## What changes the final density of Co nuclei on H-terminated Si?

I model Co deposition on flat H-terminated Si. Nuclei form at $J$ = 10⁹ cm⁻² of bare substrate per cycle. Each one grows as a hemisphere whose radius increases by $g$ = 0.05 nm per cycle, which is an assumed value. Nucleation stops when the hemispheres have covered the substrate.

How does the final density of nuclei respond if I change one thing at a time?

1. $J$ is raised to eight times its value.
2. $g$ is doubled.
3. The temperature goes from 500 K to 520 K. The values above refer to 500 K, and I assume Arrhenius laws with activation energies $E_J$ = 0.6 eV for $J$ and $E_g$ = 0.1 eV for $g$.
4. The surface receives seeds before the first cycle, either 3 × 10¹⁰ cm⁻² or 3 × 10¹¹ cm⁻².

I'd like to see the sign from an argument before the numbers.

---

## Answer

The density depends on $J$ and $g$ through their ratio, as $(J/g)^{2/3}$. Changes 1 and 3 therefore raise it and change 2 lowers it. Seeds raise it too, but to first order in their density they add nothing.

### The result behind the predictions

Take the cycle number $n$ as continuous. Nuclei appear at random, independently, on bare substrate, with zero initial radius. They stay in place, all grow at the same $g$, and still count separately after they touch.

To find the bare fraction $\theta(n)$, add fictitious nuclei on the covered area, also at rate $J$. A fictitious nucleus starts inside the footprint of a real one. Both radii then grow equally, so it stays inside and the covered area is unchanged. Real and fictitious nuclei together form a Poisson process, uniform over the whole surface.

A nucleus born at cycle $m$ has a footprint $\pi g^2(n-m)^2$ at cycle $n$. The mean number of footprints over a given point is

$$\int_0^n J\pi g^2(n-m)^2\,dm=\frac{\pi Jg^2n^3}{3}.$$

The point is bare if this number is zero, which has the Poisson probability

$$\theta(n)=e^{-(n/\tau)^3},\qquad \tau=\left(\frac{3}{\pi Jg^2}\right)^{1/3}.$$

Real nuclei form at the rate $J\theta$ per total area, so their final density is

$$N=J\int_0^\infty\theta\,dn=J\tau\,\Gamma(4/3)=\Gamma(4/3)\left(\frac{3}{\pi}\right)^{1/3}\left(\frac{J}{g}\right)^{2/3}.$$

The prefactor is 0.879. For your starting values, $\tau$ = 337 cycles and $N$ = 3.01 × 10¹¹ cm⁻².

### 1. Nucleation rate times eight

**Reasoning.** A higher $J$ has two opposing effects: more nuclei form per cycle, but the surface closes sooner. The ratio $g/J$ is a volume, so the pattern of nuclei has the length scale $(g/J)^{1/3}$. Raising $J$ eightfold halves this length. The same pattern, shrunk by two in both lateral directions, has four times the density.

**Calculation.** The closing time $\tau$ varies as $J^{-1/3}$ and is halved. The product $J\tau$ therefore rises by $8/2=4$, and the new density is 1.20 × 10¹² cm⁻².

### 2. Growth per cycle doubled

**Reasoning.** Faster islands take substrate away sooner, while the nucleation rate on the remaining bare area is unchanged. Fewer nuclei form.

**Calculation.** The factor is $2^{-2/3}$ = 0.630, which gives 1.89 × 10¹¹ cm⁻². Doubling $g$ thus cancels the effect of doubling $J$.

### 3. Higher temperature

**Reasoning.** Heating raises both rates. If both rose by the same factor, the surface would pass through the same sequence of patterns in fewer cycles, and $N$ would stay the same. The sign therefore depends on which rate rises more. Here $E_J>E_g$, so $J/g$ rises and so does $N$.

**Calculation.** Inserting the two Arrhenius laws gives

$$\frac{N(T_2)}{N(T_1)}=\exp\left[\frac{2(E_J-E_g)}{3k_B}\left(\frac{1}{T_1}-\frac{1}{T_2}\right)\right].$$

With your assumed energies the ratio is 1.35, and the density becomes 4.05 × 10¹¹ cm⁻². With $E_J<E_g$ the same heating would lower the density.

### 4. Seeds before the first cycle

Let the seeds have density $S$, random independent positions and zero initial radius, and let them grow at the same $g$. The total density $N_S$ counts seeds and later nuclei.

**Reasoning.** It is tempting to add $S$ to $N$, but a seed also prevents later nucleation. Consider one seed on an otherwise unseeded surface. At cycle $n$ it covers $\pi g^2n^2$, of which an average fraction $\theta(n)$ would otherwise be bare. The mean number of nuclei it prevents is

$$\int_0^\infty J\pi g^2n^2\,\theta\,dn=-\int_0^\infty\frac{d\theta}{dn}\,dn=1.$$

The first seed replaces, on average, one later nucleus. The net gain has to come from seeds whose footprints overlap, because they share the substrate they withhold.

**Calculation.** The seeds add $\pi Sg^2n^2$ to the mean number of footprints over a point. Hence

$$\theta_S=e^{-(n/\tau)^3-\pi Sg^2n^2},\qquad N_S=S+J\int_0^\infty\theta_S\,dn.$$

Differentiate $N_S$ with respect to $S$:

$$\frac{dN_S}{dS}=1-\int_0^\infty J\pi g^2n^2\,\theta_S\,dn.$$

The bare fraction falls from 1 to 0, so

$$1=-\int_0^\infty\frac{d\theta_S}{dn}\,dn=\int_0^\infty\left(J\pi g^2n^2+2\pi Sg^2n\right)\theta_S\,dn.$$

Substituting this for the 1 leaves

$$\frac{dN_S}{dS}=2\pi Sg^2\int_0^\infty n\,\theta_S\,dn.$$

This vanishes at $S=0$ and is positive for every $S>0$, which proves the sign. For small $S$, replace $\theta_S$ by $\theta$ in the last integral, which then equals $\tau^2\Gamma(2/3)/3$. With $\pi g^2\tau^2=3/(J\tau)=3\Gamma(4/3)/N$, integration over $S$ gives the leading term

$$\frac{N_S-N}{N}\simeq\Gamma(2/3)\,\Gamma(4/3)\left(\frac{S}{N}\right)^2=\frac{2\pi}{3\sqrt3}\left(\frac{S}{N}\right)^2.$$

For 3 × 10¹⁰ cm⁻² of seeds this leading term is 1.20 %, and the full integral gives 1.08 %. For 3 × 10¹¹ cm⁻² the full integral gives a rise of 54.6 %. The net gain is then 0.547 nuclei per seed.

The plot below shows the final density against the seed density $S$, with $J$ = 10⁹ cm⁻² per cycle and $g$ = 0.05 nm per cycle held fixed. The full integral starts out flat, where each seed merely replaces a later nucleus, and then rises while staying below the simple sum $N+S$. The leading term follows it at small $S$ but increasingly overestimates the density as more seeds are added.

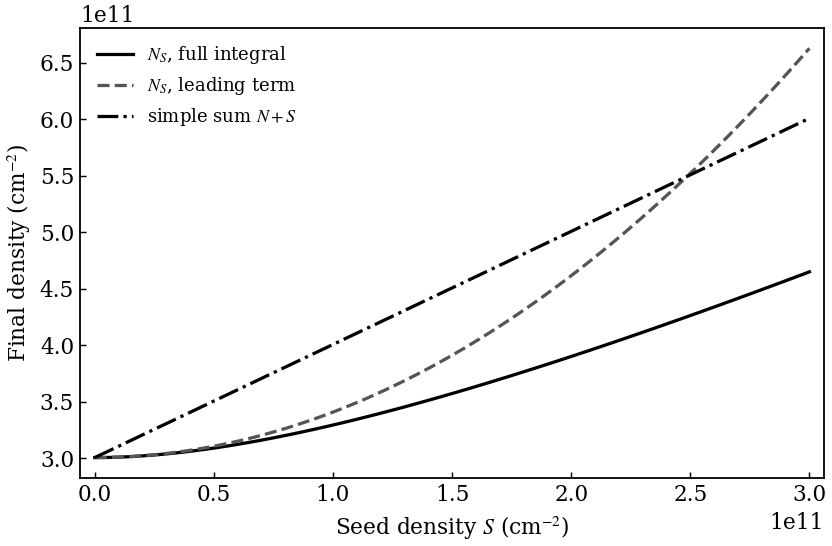

### All changes together

Each row starts from the original conditions. The densities are results of the model with your assumed parameters.

| Change | Final density (cm⁻²) | Ratio to start |
|---|---:|---:|
| None | 3.01 × 10¹¹ | 1 |
| $J$ times eight | 1.20 × 10¹² | 4 |
| $g$ doubled | 1.89 × 10¹¹ | 0.630 |
| 500 K to 520 K | 4.05 × 10¹¹ | 1.35 |
| Seeds, 3 × 10¹⁰ cm⁻² | 3.04 × 10¹¹ | 1.01 |
| Seeds, 3 × 10¹¹ cm⁻² | 4.65 × 10¹¹ | 1.55 |